# Which supercell gives the phonon at κ = 1/3?

**Question:** I need the phonon energy at $\kappa=1/3$ and can afford 3, 4 or 5 primitive cells. The curve labels are shuffled. How do I choose, and why does one error curve only touch zero there?

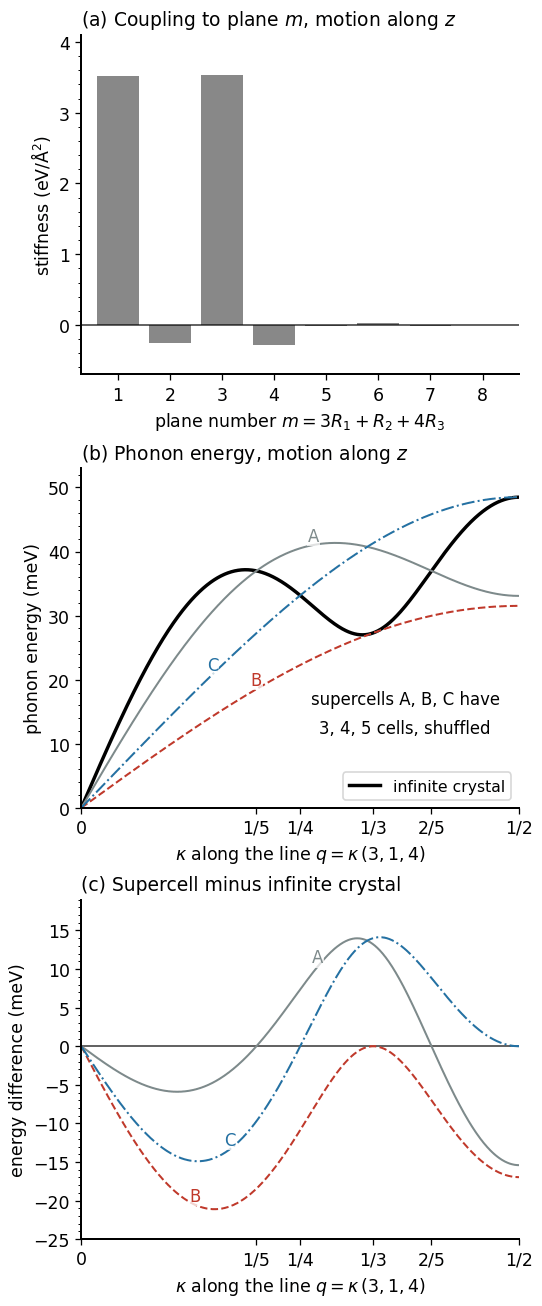

**Reply:** Take the three-cell supercell. You can identify it in panel (c): go to $\kappa=1/3$ and find the curve lying on the zero line. The other two are near their highest points there, so the extra cells buy you an error of more than 10 meV.

The reason is in how the forces are collected. The wave moves whole planes of atoms, numbered $m$, with phase $2\pi\kappa m$. Each supercell here, of $L$ cells, is shaped so that when you displace an atom in plane 0, its periodic images move only in planes $0, \pm L, \pm2L$ and so on. Couplings to planes $L$ apart are therefore lumped together. At $\kappa=j/L$, with $j$ an integer, those planes have the same phase, so lumping them does no harm. The shape is essential: tripling the primitive cell along one edge also gives three cells, but puts images in plane 1, out of phase at $\kappa=1/3$. The rule fixes the other labels too: look for zeros at 1/5 and 2/5, or at 1/4 and 1/2.

Now the touching. In panel (a), only two bars are tall, and one is plane 3. In the three-cell supercell, plane 3 is an image of plane 0. They move together, so the spring between them never stretches and its stiffness drops out. In the infinite crystal this spring adds a term proportional to $1-\cos(6\pi\kappa)$ to the squared frequency. At $\kappa=1/3$ the planes are one full wavelength apart and the term vanishes, so nothing is lost. On *either* side it is positive, so the supercell is too soft both ways. The small bars are misplaced as well, but their effects nearly cancel close to 1/3.

You can test this at the right edge of panel (b). Between the allowed $\kappa$, these curves assign each lumped coupling to the nearest equivalent plane; another assignment would change them there.

- **Four cells:** plane 3 counts as plane $-1$, so both tall bars act as nearest-plane springs: $3.5+3.5=7.0$ eV/Å². Even planes move in step at $\kappa=1/2$ and add nothing.
- **Three cells:** plane 3 is gone, while planes 2 and 4 count as nearest planes: $3.5-0.25-0.3=2.95$ eV/Å².

Energy goes as the square root of stiffness, so the two curves should end in the ratio $\sqrt{7.0/2.95}\approx1.54$. Read off their endpoints and divide.

This is a model fcc crystal with a Morse pair potential, in the harmonic approximation, so the energies belong to no real metal. The selection rule carries over to any crystal whose force constants fall off fast enough to be summed safely: choose the supercell whose repeats all fit your wave. For the whole dispersion curve, don't use the three-cell one alone: check its error near $\kappa=0.15$.